# How deep, how stable, how stiff? The physisorption well of methane above platinum

## The problem

A CH$_4$ molecule sits above a flat platinum surface. Treat the molecule as a point particle of mass $m$ and the metal as a static wall, so that the energy depends on the height $z$ alone:

$$V(z)=A\,e^{-bz}-\frac{C}{z^{3}},\qquad A,\,b,\,C>0 .$$

The first term is the Pauli repulsion, the second the van der Waals attraction. Both heights are measured from the same reference plane, and $V=0$ at infinite separation. The well depth $D=-V(z_m)$ is counted from that zero down to the minimum at $z_m$, and $\omega$ is an angular frequency.

**Data**

| Quantity | Value | Status |
|---|---|---|
| molecular mass $m$ | 16.04 amu | given |
| attraction coefficient $C$ | 5 eV Å³ | assumed |
| repulsion decay constant $b$ | 2.5 Å⁻¹ | assumed |
| height of the minimum $z_m$ | 3 Å | assumed |
| softer decay constant $b'$, for part 4 | 1.2 Å⁻¹ | assumed |
| Debye temperature of Pt, $\Theta_D$ | 240 K | compiled value, listed by Wikipedia |

The wells computed below belong to this model with its assumed parameters.

**Find**

1. the amplitude $A$ and the depth $D$;
2. the curvature at $z_m$ and the condition for a stable minimum;
3. the frequency of the vibration against the surface, and whether its quantum lies below the Debye cut-off $k_B\Theta_D$;
4. what happens at the same height $z_m$ if the repulsion decays with $b'$ instead of $b$.

## Step 1. Balance the forces

The amplitude $A$ is missing from the data.

> **Pause and predict.** Which condition supplies it?

The slope of $V$ vanishes at the minimum:

$$V'(z_m)=-bA\,e^{-bz_m}+\frac{3C}{z_m^{4}}=0
\quad\Longrightarrow\quad
A\,e^{-bz_m}=\frac{3C}{b\,z_m^{4}} .$$

The right-hand equation gives the repulsive energy at the minimum in terms of $C$, $b$ and $z_m$. It will replace the exponential in Steps 2 and 3.

The product $bz_m$ is a pure number:

bz_m = 2.5 Å⁻¹ × 3 Å = 7.50

The amplitude follows from $A=3C\,e^{bz_m}/(b z_m^4)$. The units are eV Å³ divided by Å⁻¹ Å⁴, which leaves eV:

A = 134 eV

## Step 2. Read off the depth

> **Pause and predict.** The attraction alone would give a depth $C/z_m^3$. Will the repulsion reduce it by a fraction that depends on $A$, or can $A$ be eliminated?

Insert the force balance into $V(z_m)$:

$$V(z_m)=\frac{3C}{b\,z_m^{4}}-\frac{C}{z_m^{3}}
\quad\Longrightarrow\quad
\boxed{D=\frac{C}{z_m^{3}}\left(1-\frac{3}{b z_m}\right)}$$

The amplitude is gone. The repulsion cancels the fraction $3/(bz_m)$ of the attraction.

With numbers, the attraction at the minimum is

C/z_m³ = 5 eV Å³ / (3 Å)³ = 185 meV

and the cancelled fraction is 3/(bz_m) = 0.400. The depth is therefore

**D = 111 meV**

## Step 3. Test the curvature

A vanishing slope marks a stationary point, which may be a minimum or a maximum.

> **Pause and predict.** The depth formula is positive for $bz_m>3$. Is that enough for a minimum?

Differentiate once more and use the force balance again:

$$V''(z_m)=b^{2}A\,e^{-bz_m}-\frac{12C}{z_m^{5}}
=\frac{3Cb}{z_m^{4}}-\frac{12C}{z_m^{5}}$$

$$\boxed{V''(z_m)=\frac{3C\,(b z_m-4)}{z_m^{5}}}$$

The curvature is positive for $bz_m>4$ and negative for $bz_m<4$. So $bz_m>3$ is not enough: between 3 and 4 the formula for $D$ gives a positive number, yet the point is a maximum.

Here $bz_m$ = 7.50 exceeds 4, so the point is a minimum. The units of the curvature are eV Å³ / Å⁵ = eV/Å²:

V''(z_m) = 0.216 eV/Å² = 3.46 N/m

The borderline $bz_m=4$ has zero curvature and needs a separate look, which Step 5 provides.

## Step 4. Turn curvature into frequency

> **Pause and predict.** What plays the part of the spring constant for small displacements?

To second order in the displacement,

$$V(z)\approx -D+\tfrac12 V''(z_m)\,(z-z_m)^2 .$$

Newton's equation is then $m\ddot z=-V''(z_m)(z-z_m)$, a harmonic motion with

$$\boxed{m\omega^{2}=\frac{3C\,(b z_m-4)}{z_m^{5}}}$$

The mass is 16.04 amu = 2.66 × 10⁻²⁶ kg. Since 1 N/m = 1 kg/s², the square root of curvature over mass has the unit s⁻¹:

- angular frequency: **ω = 1.14 × 10¹³ s⁻¹**
- frequency: ω/2π = 1.81 × 10¹² s⁻¹
- wavenumber: ω/(2πc) = 60.5 cm⁻¹
- quantum: **ħω = 7.50 meV**

In the harmonic approximation the lowest level lies $\hbar\omega/2$ above the bottom of the well. The energy needed to lift the molecule from that level to rest at infinity is

D − ħω/2 = 107 meV

Now compare the quantum with the platinum lattice. The Debye cut-off is

k_BΘ_D = 20.7 meV

The quantum lies below it. In a Debye solid with this cut-off, a single phonon can therefore match the energy of a step between adjacent harmonic levels.

## Step 5. Count the stationary points

Part 4 asks about a softer repulsion. Before putting in numbers, find out how many stationary points the potential can have.

> **Pause and predict.** As $z\to0$ the exponential stays finite while $-C/z^3$ falls without bound. What must lie between that fall and a well further out?

A maximum must lie there. To locate it, set $u=bz$ and rewrite the slope:

$$V'(z)=\frac{bA}{u^{4}}\left[s-f(u)\right],\qquad f(u)=u^{4}e^{-u},\qquad s=\frac{3Cb^{3}}{A}.$$

The derivative $f'(u)=u^{3}(4-u)e^{-u}$ shows that $f$ rises up to $u=4$ and falls beyond it. Its peak is $4^4e^{-4}$. Three cases follow:

- **$s<4^4e^{-4}$:** the equation $f(u)=s$ has two solutions, one on each side of 4. Between them $V'<0$; outside them $V'>0$. The inner solution is a maximum and the outer one a minimum.
- **$s=4^4e^{-4}$:** the two merge at $u=4$. The slope is positive on both sides, so this is no minimum.
- **$s>4^4e^{-4}$:** the slope is positive at each height, and there is no well.

The second case settles the borderline: a minimum requires the strict inequality $bz_m>4$. The first case also gives the smallest repulsion that supports a well:

$$A>\frac{3e^{4}}{4^{4}}\,C\,b^{3}.$$

For the original parameters this bound is 50.0 eV, and the amplitude from Step 1 lies above it.

The inner maximum is at $u_1$ = 1.81, or z₁ = 0.723 Å. The force balance holds there too, so

$$V(z_1)=\frac{C}{z_1^{3}}\left(\frac{3}{u_1}-1\right),$$

which gives V(z₁) = 8.74 eV. Because this is positive, a classical molecule that arrives from outside with an energy between zero and $V(z_1)$ is turned back.

## Step 6. Soften the repulsion

Keep $C$ and $z_m$, replace $b$ by $b'$, and choose a new amplitude $A'$ so that the force again vanishes at $z_m$.

> **Pause and predict.** Compute $b'z_m$ first. Is the stationary point at $z_m$ still a minimum?

b'z_m = 1.2 Å⁻¹ × 3 Å = 3.60

This lies between 3 and 4, the interval flagged in Step 3. The two formulas give

- "depth": (C/z_m³)[1 − 3/(b'z_m)] = 30.9 meV, a positive number;
- curvature: V''(z_m) = −0.0247 eV/Å², a negative number.

The point at $z_m$ is now the inner maximum, and no vibration frequency belongs to it. By Step 5 the minimum is the other solution of $f(u)=s$, beyond $u=4$:

- position: u₂ = 4.43, or z₂ = 3.69 Å
- depth below the zero of energy: 32.1 meV
- height of the inner maximum above this minimum: 1.23 meV

> **Pause and predict.** The inner maximum now has negative energy. What happens to a classical molecule that arrives from infinity?

It starts with an energy of at least zero, which exceeds the top of the inner maximum. The wall does not turn it back, and it runs into the divergence of $-C/z^3$. With $b'$ and $A'$ the model has a local well but no longer a wall against arriving molecules.

The potential energy $V$ is plotted against the height $z$ for the softened repulsion, with $C$ = 5 eV Å³, $b'$ = 1.2 Å⁻¹ and $A'$ fixed by the force balance at $z_m$ = 3 Å. The stationary point at $z_m$ is a maximum, and the shallow minimum lies further out at $z_2$. Inward of the maximum the curve falls below the level of that minimum.

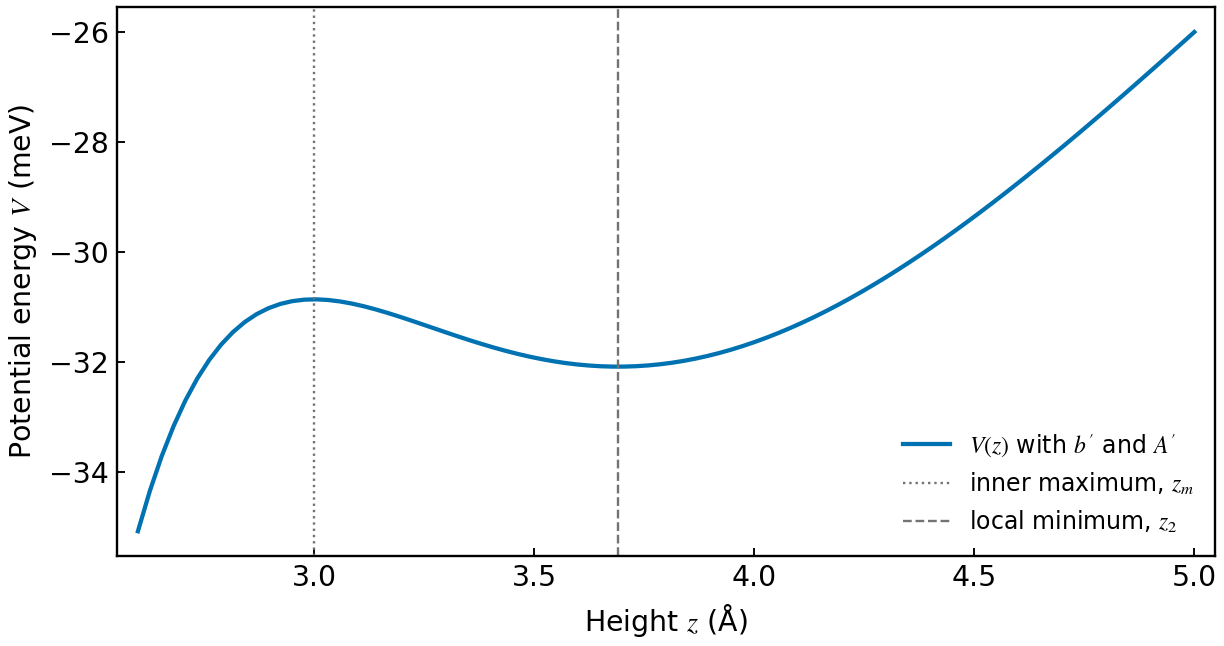

## Check yourself

Return to the original well. Keep $C$ and $z_m$, double $b$, and readjust $A$ to keep the force balance.

> **Pause and predict.** Which changes by the larger factor, the depth or the frequency?

The product $bz_m$ doubles to 15. From the boxed formulas,

$$\frac{D_{\text{new}}}{D}=\frac{1-3/(2bz_m)}{1-3/(bz_m)},\qquad
\frac{\omega_{\text{new}}}{\omega}=\sqrt{\frac{2bz_m-4}{bz_m-4}} .$$

The depth grows by a factor of 1.33 and the frequency by a factor of 1.77, so the frequency changes more. As $b\to\infty$ at fixed $z_m$, the depth approaches the finite value $C/z_m^3$, while $\omega$ grows without bound.